\section*{Best test-structure size for a pass--fail measurement of defect density}

\paragraph{Premises.}
Fatal defects form a homogeneous Poisson process with density $D>0$ per unit area. A test uses $N$ structures that do not overlap and have the same known critical area $A$, defined so that
\begin{equation}
L=DA
\end{equation}
is the mean number of fatal defects in one structure. A structure fails if it holds at least one fatal defect and passes otherwise. The test records pass or fail for each structure without error. The number of passes is $K$, and the probability of passing, the yield, is $Y$.

\paragraph{Result.}
For $K\ge 1$ the maximum-likelihood estimate of the density is
\begin{equation}\label{eq:est}
\hat D=-\frac{1}{A}\ln\frac{K}{N}.
\end{equation}
As $N\to\infty$ at fixed $L$, the relative error $(\hat D-D)/D$ is asymptotically normal with mean zero and variance
\begin{equation}\label{eq:var}
v=\frac{g(L)}{N},\qquad g(L)=\frac{e^{L}-1}{L^{2}}.
\end{equation}
Below, ``variance'' and ``standard deviation'' of an estimate refer to this limiting normal law. At fixed $N$ and $D$, the relative variance $v$ is smallest for the area $A_*=L_*/D$, where
\begin{equation}\label{eq:opt}
L_*=1.594,\qquad Y_*=e^{-L_*}=20.3\,\%,\qquad g_*=g(L_*)=1.544.
\end{equation}
The best structure is thus one that passes about one time in five. Problems 1 to 3 prove this, Problems 4 to 6 derive the design rules that follow, and Problem 7 applies them to gate-oxide capacitors.

\subsection*{Problem 1. From passes to a density}
Show that $Y=e^{-L}$, that $K$ is binomial, and that \eqref{eq:est} maximises the likelihood.

\paragraph{Solution.}
A structure holds $j$ fatal defects with probability $e^{-L}L^{j}/j!$. It passes when $j=0$, so $Y=e^{-L}$. Poisson counts in regions that do not overlap are independent, and therefore
\begin{equation}\label{eq:binom}
P(K=k)=\binom{N}{k}Y^{k}(1-Y)^{N-k},\qquad Y=e^{-DA}.
\end{equation}
This binomial law has mean $NY$ and variance $NY(1-Y)$. Apart from a term independent of $D$, the log-likelihood is
\begin{equation}
\ell(D)=-KDA+(N-K)\ln\left(1-e^{-DA}\right).
\end{equation}
Its derivative, the score, is
\begin{equation}\label{eq:score}
\ell'(D)=-KA+(N-K)\frac{AY}{1-Y}=\frac{A\,(NY-K)}{1-Y}.
\end{equation}
As $D$ grows, $Y$ falls from 1 to 0. For $0<K<N$ the score therefore changes sign once, from positive to negative, at $Y=K/N$. Solving $e^{-DA}=K/N$ for $D$ gives \eqref{eq:est}.

For $K=N$ the score is negative throughout, and the likelihood is largest at the boundary $D=0$, in agreement with \eqref{eq:est}. For $K=0$ the score is positive throughout and there is no finite maximum. We adopt the convention that $K$ is then replaced by $1/2$ in \eqref{eq:est}. This event has probability $(1-Y)^{N}$, which tends to zero as $N\to\infty$ at fixed $L$, so the convention leaves the limiting law unchanged.

\subsection*{Problem 2. Variance of the estimate}
Prove \eqref{eq:var}. Show that the variance of $\hat D$ equals the reciprocal of the Fisher information, and express the standard error through the observed counts.

\paragraph{Solution.}
By the central limit theorem the pass fraction $K/N$ is asymptotically normal with mean $Y$ and variance $Y(1-Y)/N$. The estimate is $\hat D=h(K/N)$ with $h(y)=-(\ln y)/A$. This function is differentiable at $y=Y$, where $h(Y)=D$ and $h'(Y)=-1/(AY)$. The delta method then makes $\hat D$ asymptotically normal with mean $D$ and variance
\begin{equation}\label{eq:sigma}
\sigma^{2}=\frac{1}{A^{2}Y^{2}}\,\frac{Y(1-Y)}{N}=\frac{1-Y}{NA^{2}Y}=\frac{e^{L}-1}{NA^{2}}.
\end{equation}
Division by $D^{2}$ gives $v=\sigma^{2}/D^{2}=(e^{L}-1)/(NL^{2})$, which is \eqref{eq:var}.

The Fisher information is the mean square of the score. From \eqref{eq:score} and the variance of $K$,
\begin{equation}
\mathcal{I}(D)=\frac{A^{2}\,NY(1-Y)}{(1-Y)^{2}}=\frac{NA^{2}}{e^{L}-1}=\frac{1}{\sigma^{2}}.
\end{equation}
The estimate is therefore asymptotically efficient, and the area that minimises its variance also maximises the information in the pass--fail record. Replacing $Y$ by $K/N$ in \eqref{eq:sigma} gives the standard error
\begin{equation}\label{eq:se}
s=\frac{1}{A}\sqrt{\frac{N-K}{NK}},\qquad 0<K<N.
\end{equation}

\subsection*{Problem 3. The best size at fixed $N$}
Show that $g$ has a single minimum on $L>0$, and obtain the values in \eqref{eq:opt}.

\paragraph{Solution.}
The function $g$ diverges at both ends. As $L\to0$, $g=1/L+1/2+O(L)$, so $v$ behaves as $1/(NL)$, where $NL$ is the expected number of failures to leading order. As $L\to\infty$, $v$ behaves as $1/(NYL^{2})$, and the expected number of passes $NY$ falls exponentially. The derivative is
\begin{equation}
g'(L)=\frac{Le^{L}-2\left(e^{L}-1\right)}{L^{3}}=\frac{e^{L}}{L^{3}}\,f(L),\qquad f(L)=L-2+2e^{-L},
\end{equation}
so $g'$ has the sign of $f$. Now $f(0)=0$, and $f'(L)=1-2e^{-L}$ is negative for $L<\ln2$ and positive for $L>\ln2$. Hence $f$ first falls below zero and then rises without bound, crossing zero at a single positive value $L_*$. The function $g$ falls strictly for $L<L_*$ and rises strictly for $L>L_*$, and its minimum obeys
\begin{equation}\label{eq:stat}
L_*=2\left(1-e^{-L_*}\right).
\end{equation}
Since $f(1)=2/e-1<0$ and $f(2)=2e^{-2}>0$, the root lies between 1 and 2.

Put $w=L_*-2$. Equation \eqref{eq:stat} becomes $we^{w}=-2e^{-2}$ with $-1<w<0$. The solution with $w>-1$ is given by the principal branch $W_0$ of the Lambert function:
\begin{equation}
L_*=2+W_0\left(-2e^{-2}\right)=1.5936.
\end{equation}
Equation \eqref{eq:stat} also gives $e^{-L_*}=1-L_*/2$, and thus $e^{L_*}-1=L_*/(2-L_*)$. It follows that
\begin{equation}
Y_*=1-\frac{L_*}{2}=0.2032,\qquad g_*=\frac{1}{L_*(2-L_*)}=1.544.
\end{equation}
The smallest relative standard deviation is $\sqrt{g_*/N}=1.243/\sqrt{N}$. Because $N$ enters \eqref{eq:var} as a factor, the best area does not depend on $N$.

\subsection*{Problem 4. Sample size and the cost of a wrong size}
Define the loss $\rho(L)=g(L)/g_*$, the ratio of the variance to its smallest value at the same $N$ and $D$. Find the smallest $N$ for which $\sqrt v\le\varepsilon$, with $\varepsilon=0.1$, and the range of $L$ in which $\rho\le1.1$. Compare $v$ at $L_*$ with the mean squared relative error at finite $N$.

\paragraph{Solution.}
By \eqref{eq:var} the condition $\sqrt v\le\varepsilon$ requires
\begin{equation}
N\ge\frac{g(L)}{\varepsilon^{2}}=\rho(L)\,\frac{g_*}{\varepsilon^{2}}.
\end{equation}
The loss is therefore also the factor by which $N$ must grow to make up for a wrong size. Rounding the bound up to a whole number gives the last column of the table.

\begin{center}
\begin{tabular}{ccccc}
\hline
$L$ & $Y$ (\%) & $g$ & $\rho$ & smallest $N$\\
\hline
0.1 & 90.5 & 10.5 & 6.81 & 1052\\
0.5 & 60.7 & 2.59 & 1.68 & 260\\
1 & 36.8 & 1.72 & 1.11 & 172\\
1.594 & 20.3 & 1.54 & 1 & 155\\
3 & 4.98 & 2.12 & 1.37 & 213\\
4 & 1.83 & 3.35 & 2.17 & 335\\
\hline
\end{tabular}
\end{center}

Since $g$ is monotonic on each side of $L_*$ and diverges at both ends, the equation $\rho(L)=1.1$ has one root on each side. Solving it numerically gives the window
\begin{equation}\label{eq:window}
1.03\le L\le2.31,
\end{equation}
which corresponds to yields from 35.7\,\% down to 9.97\,\%. The areas at its two ends differ by a factor of 2.24.

The window \eqref{eq:window} can be read from the plot of the loss $\rho$ against $L$ at fixed $N$ and $D$: its ends, $L=1.03$ and $L=2.31$, are where the curve crosses the horizontal line $\rho=1.1$. The minimum at $L_*=1.594$, marked by the vertical line, is shallow, so a moderate error in the area costs little. Farther out the loss rises steeply, on the left because few structures fail and on the right because few pass.

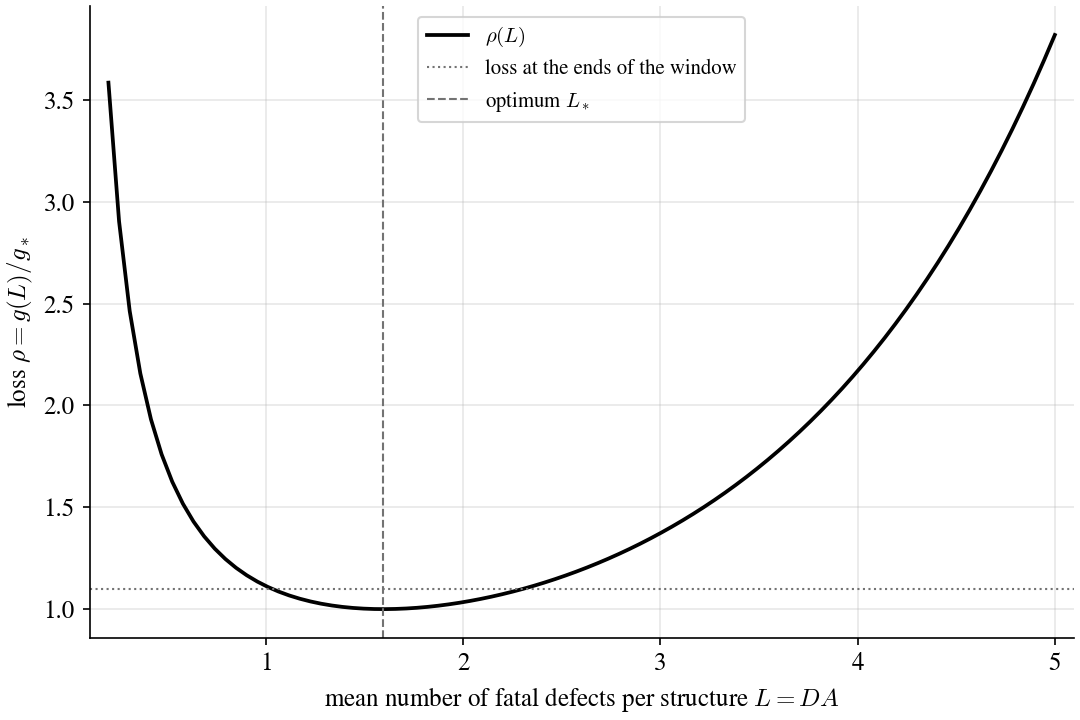

At finite $N$ the mean squared relative error, with the convention of Problem 1 for $K=0$, is a sum over the binomial law \eqref{eq:binom}:
\begin{equation}
M=\sum_{k=0}^{N}\binom{N}{k}Y^{k}(1-Y)^{N-k}\left[\frac{1}{L}\ln\frac{N}{\max(k,1/2)}-1\right]^{2}.
\end{equation}
At $L=L_*$ the sum gives $M/v=1.041$ for $N=200$ and $M/v=1.020$ for $N=400$.

\subsection*{Problem 5. Fixed total area}
Suppose that the total critical area $S=NA$ is fixed in place of $N$. Show that the relative variance then rises with $L$, so that the optimum \eqref{eq:opt} depends on the premise of fixed $N$.

\paragraph{Solution.}
Inserting $N=DS/L$ in \eqref{eq:var} gives
\begin{equation}
v=\frac{1}{DS}\,\frac{e^{L}-1}{L}=\frac{1}{DS}\sum_{j=0}^{\infty}\frac{L^{j}}{(j+1)!}.
\end{equation}
Every coefficient of the series is positive, so $v$ rises with $L$ and approaches its lower bound $1/(DS)$ as $L\to0$. At fixed total area, division into more and smaller structures lowers the variance.

A count of all fatal defects in $S$ is a Poisson variable with mean and variance $DS$, so the density estimated from that count has relative variance $1/(DS)$. The factor $(e^{L}-1)/L$ is thus the price of recording pass or fail in place of the number of defects. At $L_*$ it equals $1/(2-L_*)=2.46$.

\subsection*{Problem 6. A density known within bounds}
The area $A_*$ depends on the density that is to be measured. Suppose that $D_1\le D\le D_2$, with $r=D_2/D_1>1$, and that $N$ is fixed. Show that the largest loss over this range is smallest for $A=L_1/D_1$, where $L_1$ is the root of
\begin{equation}\label{eq:minimax}
e^{rL_1}-1=r^{2}\left(e^{L_1}-1\right),\qquad \frac{L_*}{r}<L_1<L_*.
\end{equation}
Solve this equation for $r=2$.

\paragraph{Solution.}
Put $x=D_1A$, so that $L$ ranges over $[x,rx]$. Because $g$ falls and then rises, its largest value on this interval is the larger of $g(x)$ and $g(rx)$.

For $x\le L_*/r$ the interval lies on the falling branch, and the largest value is $g(x)$, which decreases as $x$ grows. For $x\ge L_*$ the interval lies on the rising branch, and the largest value is $g(rx)$, which increases. Between these limits $g(x)$ falls to $g_*$ while $g(rx)$ rises from $g_*$. The two curves therefore cross once, and the larger of them is smallest at the crossing $x=L_1$. Multiplying $g(rL_1)=g(L_1)$ by $r^{2}L_1^{2}$ gives \eqref{eq:minimax}. The largest loss is then $\rho(L_1)$, reached at both ends of the range.

For $r=2$, division of \eqref{eq:minimax} by $e^{L_1}-1$ leaves $e^{L_1}+1=4$, so $L_1=\ln3$. The yields at the two ends are $1/3$ and $1/9$, and the largest loss is $2/[g_*(\ln3)^{2}]=1.07$.

\subsection*{Problem 7. Extrinsic breakdown defects in gate-oxide capacitors}
A model gate oxide is tested with $N=200$ capacitors, each stressed at the same fixed field for a time $t=10$\,s. A capacitor fails if it breaks down during the stress. Extrinsic defects that break down within this time form a Poisson process of density $D_e$, and their critical area is taken to be the gate area $A$. For planning, assume $D_e=20\,\mathrm{cm}^{-2}$.

Intrinsic breakdown is assumed to be independent of these defects and independent from one capacitor to another, with the Weibull survival probability
\begin{equation}
Y_i=\exp\left[-\frac{A}{A_0}\left(\frac{t}{\tau}\right)^{\beta}\right].
\end{equation}
Its parameters are treated as known. Their assumed values are the reference area $A_0=0.01\,\mathrm{mm}^{2}$, the characteristic time $\tau=1000$\,s at that area and field, and the shape parameter $\beta=2$. All numerical results below belong to this model.

\begin{enumerate}
\item[(a)] Find the best gate area for measuring $D_e$ and the resulting relative standard deviation.
\item[(b)] How many capacitors of area $0.1\,\mathrm{mm}^{2}$ give the same variance?
\item[(c)] Choose the area if $D_e$ may lie anywhere from $10$ to $40\,\mathrm{cm}^{-2}$.
\item[(d)] Suppose that the capacitors are built with $A=8\,\mathrm{mm}^{2}$ and that $K=46$ of them pass. Estimate $D_e$ and its standard error, and check the choice of area.
\end{enumerate}

\paragraph{Solution.}
A capacitor passes if it survives both mechanisms. By independence,
\begin{equation}
Y=e^{-D_eA}\,Y_i=e^{-(D_e+D_i)A},\qquad D_i=\frac{1}{A_0}\left(\frac{t}{\tau}\right)^{\beta}=1\,\mathrm{cm}^{-2}.
\end{equation}
The number of passes therefore obeys \eqref{eq:binom} with $D=D_e+D_i$, and the preceding results hold for this total density. Since $D_i$ is known, the estimate $\hat D_e=\hat D-D_i$ has the same variance $\sigma^{2}$ as $\hat D$. Its relative variance is
\begin{equation}\label{eq:ve}
v_e=\frac{\sigma^{2}}{D_e^{2}}=\left(1+\frac{D_i}{D_e}\right)^{2}\frac{g(L)}{N},\qquad L=(D_e+D_i)A.
\end{equation}
The first factor does not depend on $A$. The optimum thus stays at $L_*$, with both kinds of failure counted in the yield, and the loss is still $\rho(L)$.

(a) The total density is $D=21\,\mathrm{cm}^{-2}$, so
\begin{equation}
A_*=\frac{L_*}{D_e+D_i}=7.59\,\mathrm{mm}^{2},
\end{equation}
the area of a square gate of side 2.75\,mm. The expected number of passes is $NY_*=40.6$. The intrinsic background multiplies the relative variance by 1.10, and \eqref{eq:ve} gives $\sqrt{v_e}=9.23\,\%$.

(b) The small capacitors have $L=0.0210$ and a yield of 97.9\,\%. Their loss is $\rho=31.2$. To match the variance of (a), their number must be at least $N\rho$, which rounds up to 6233.

(c) The total density ranges from $D_1=11\,\mathrm{cm}^{-2}$ to $D_2=41\,\mathrm{cm}^{-2}$, so $r=3.73$. The root of \eqref{eq:minimax} is $L_1=0.755$, and the area is $L_1/D_1=6.86\,\mathrm{mm}^{2}$. Over the whole range the variance is at most $\rho(L_1)=1.28$ times the value that the best area for the true density would give.

(d) The observed yield is $K/N=23\,\%$, and \eqref{eq:est} gives $\hat D=18.4\,\mathrm{cm}^{-2}$. Subtracting $D_i$ and using \eqref{eq:se},
\begin{equation}
\hat D_e=17.4\,\mathrm{cm}^{-2},\qquad s=1.6\,\mathrm{cm}^{-2}.
\end{equation}
The estimated mean number of defects per capacitor, with the intrinsic contribution included, is $\hat DA=1.47$. It lies inside the window \eqref{eq:window}, and the estimated loss for this gate area is $\rho=1.004$.